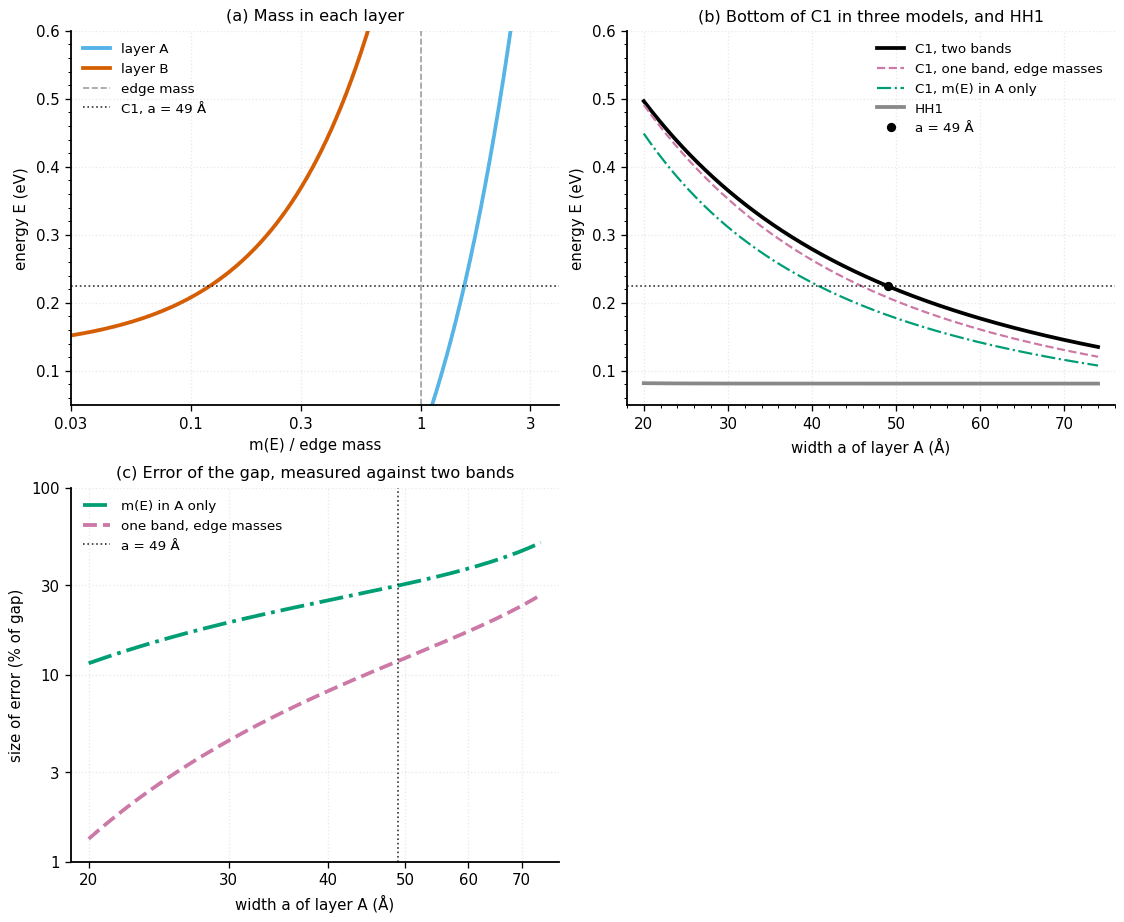

A two-band Kane model describes a type-II superlattice with layers A (width $a$) and B (width $b=43$ Å). C1 is its lowest electron miniband. How does each layer's energy-dependent mass move the bottom of C1?

**Two monotonic functions.** Measure $E$ from the conduction edge of A; that of B lies at $E_B=0.929$ eV. With $c=\hbar^2/2m_0$ and masses in units of $m_0$, define

$$y=\frac a2\sqrt{\frac{m_AE}{c}},\qquad x=\frac b2\sqrt{\frac{m_B(E_B-E)}{c}}.$$

At the miniband bottom the envelope $\psi$ is even about each layer's centre. Continuity of $\psi$ and $\psi'/m$ then gives

$$\underbrace{aE\,\frac{\tan y}{y}}_{G}=\underbrace{b(E_B-E)\,\frac{\tanh x}{x}}_{F}.$$

On the first branch, $G$ rises with $E$ and $F$ falls, so they cross once. Since $\tan y/y$ increases and $\tanh x/x$ decreases, a heavier A raises $G$ and lowers the level; a lighter B raises $F$ and lifts it. ∎

**Panel (a): the signs.** The two mass curves lie on opposite sides of the edge-mass line, so the corrections oppose each other. Read both mass ratios, $r_A$ and $r_B$, on the dotted line.

**Panel (b): the winner.** At that energy and $a=49$ Å, the edge masses (0.0285 in A, 0.0438 in B) give $y=1.00$ and $x=1.93$. Multiply these by $\sqrt{r_A}$ and $\sqrt{r_B}$: $G$ grows by a factor of about 1.5, $F$ by about 1.8. B wins, so the two-band level must lie above the edge-mass level. The black and pink curves confirm it; teal, with only A corrected, lies below both.

**Panel (c): the cost.** Pink profits from cancelling errors, which teal has lost. Compare their heights at the dotted line: correcting one layer multiplies the error by about 2.5. Further right, teal approaches black in (b), yet its relative error climbs in (c). The heavy-hole level HH1 stays flat while C1 descends, so the gap shrinks faster than the error.

Time and hardware: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
